# Smoothing a tantalum film with argon clusters: moment and fluence from ripple data

## Readings

I have a tantalum film with a sinusoidal relief, struck at normal incidence by argon clusters. All readings and their errors are made for this exercise, so the parameters I infer belong to this data set and are not properties of tantalum. Amplitude means half the peak-to-valley height. Fluence $F$ counts clusters per horizontal area.

Series 1 has wavelength $w_1$ = 240 nm:

| $F$ (nm⁻²) | amplitude $a$ (nm) |
|---|---|
| 0 | 6.10 |
| 2 | 3.83 |
| 4 | 2.52 |
| 6 | 1.58 |
| 8 | 1.05 |

Series 2 has $w_2$ = 360 nm. Its amplitude falls from 8.00 nm to 3.70 nm over a fluence $F_2$ = 8 nm⁻².

Each amplitude has an independent relative standard error $r$ = 2 %. Two scale errors are shared by all readings: 1 % in lateral length and 5 % in fluence.

I want the smoothing strength of one cluster, and the fluence that lowers a relief of wavelength $w_3$ = 300 nm by a factor e.

## Model

Let $p=\partial h/\partial x$ be the local slope. I assume that:

- slopes are small, and a cluster's effect depends on the local slope alone;
- the moved volume is conserved, and each move is short compared with the wavelength;
- sputtering removes the same depth everywhere, so it lowers the mean height and leaves the relief unchanged;
- no other process reshapes the surface.

For one cluster, I sum volume times displacement along $x$ and write the result as $-mp$, with $m>0$ for downhill motion. The unit of $m$ is length to the fourth power.

A volume $V$ displaced by $\Delta x$ crosses a given line if it starts within $|\Delta x|$ on the upstream side. The net volume crossing unit length of that line, per unit fluence, is therefore the sum of $V\Delta x$ for one cluster:

$$q=-m\,\frac{\partial h}{\partial x}.$$

Volume conservation then gives, for the height measured from its mean,

$$\frac{\partial h}{\partial F}=-\frac{\partial q}{\partial x}=m\,\frac{\partial^2 h}{\partial x^2}.$$

A sinusoid keeps its shape, and its amplitude obeys

$$a(F)=A\,e^{-sF},\qquad s=\frac{4\pi^2m}{w^2}.$$

Setting $sF=1$ gives the fluence for a fall by e:

$$F_e=\frac{w^2}{4\pi^2m}.$$

## Inferring the parameters

I put $y_i=\ln(a_i/\mathrm{nm})$, so that $y_i=\ln(A/\mathrm{nm})-sF_i$. To first order $\delta y_i=\delta a_i/a_i$, so every $y_i$ has standard error $r$ and the least-squares weights are equal. With $S=\sum_i(F_i-\bar F)^2$,

$$s_1=-\frac{\sum_i(F_i-\bar F)\,y_i}{S},\qquad \ln\frac{A}{\mathrm{nm}}=\bar y+s_1\bar F.$$

Since $s_1$ is linear in the $y_i$, the squared coefficients add to $1/S$. The errors of $\bar y$ and $s_1$ are uncorrelated, because $\sum_i(F_i-\bar F)=0$. Hence

$$\sigma_s=\frac{r}{\sqrt S},\qquad \frac{\sigma_A}{A}=r\sqrt{\frac15+\frac{\bar F^2}{S}}.$$

I find $s_1$ = 0.220 ± 0.0032 nm² and $A$ = 6.03 ± 0.093 nm. The squared residuals divided by $r^2$ sum to 2.24, below the expectation of 3 for five readings and two fitted parameters.

The moment per unit slope is

$$m=\frac{w_1^2s_1}{4\pi^2},\qquad \left(\frac{\sigma_m}{m}\right)^2=\left(\frac{\sigma_s}{s_1}\right)^2+(2u_w)^2+u_F^2,$$

where $u_w$ and $u_F$ are the relative scale errors, taken as independent. This gives **$m$ = 321 ± 18 nm⁴**.

## Testing the wavelength law

I kept series 2 out of the fit. Its rate is $s_2=\ln(b_0/b_1)/F_2$, where $b_0$ and $b_1$ are its first and last amplitudes, with error $\sqrt2\,r/F_2$. If $s\propto w^{-n}$, then

$$n=\frac{\ln(s_1/s_2)}{\ln(w_2/w_1)},\qquad \sigma_n=\frac{\sqrt{(\sigma_{s_1}/s_1)^2+(\sigma_{s_2}/s_2)^2}}{\ln(w_2/w_1)}.$$

Both shared scale errors cancel in these ratios. I get $n$ = 2.04 ± 0.097, which agrees with the model's $n=2$ within one standard error.

The amplitude decays more slowly at the longer wavelength. The plot shows the readings against fluence, with the fitted exponential for $w_1$ = 240 nm and the model's prediction for $w_2$ = 360 nm, which starts at the first reading of series 2 and takes $m$ = 321 nm⁴ from series 1. At $F_2$ = 8 nm⁻² the prediction is 3.66 nm, close to the reading of 3.70 nm.

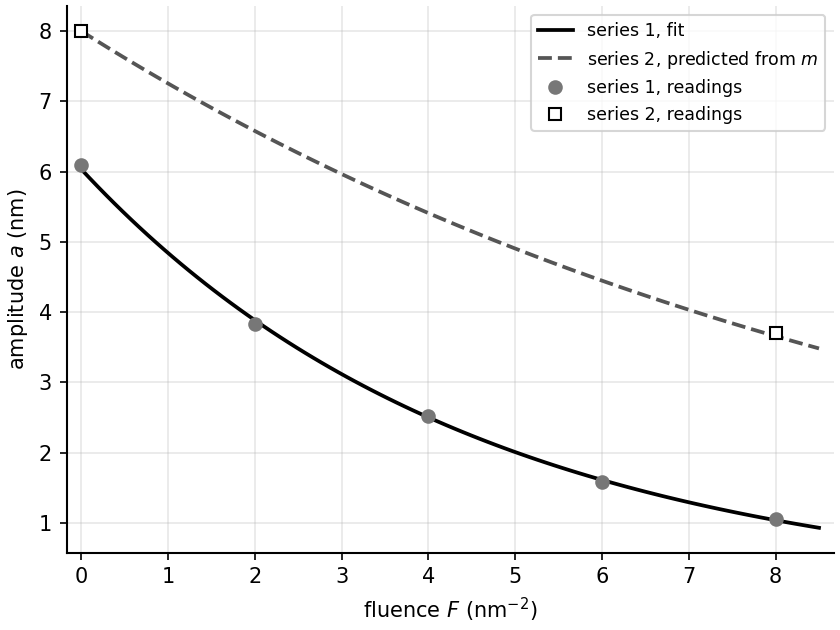

## Fluence for the target relief

Substituting $m$ into $F_e$ gives

$$F_e(w_3)=\left(\frac{w_3}{w_1}\right)^2\frac1{s_1}.$$

Suppose true lengths are $\lambda$ times the readings and true fluences are $\gamma$ times the readings. The inferred $m$ then changes by $\lambda^2/\gamma$, and the true $F_e$ changes by $\lambda^2/(\lambda^2/\gamma)=\gamma$. Divided by $\gamma$, the fluence to be read on the same meter is unchanged. Its relative error is therefore $\sigma_s/s_1$ alone:

**$F_e$ = 7.10 ± 0.10 nm⁻²**, or 7.10 × 10¹⁴ cm⁻², as read on that meter.

The relative error is 1.4 %, against 5.6 % for $m$. For the true fluence I add $u_F$ in quadrature, which gives 5.2 %.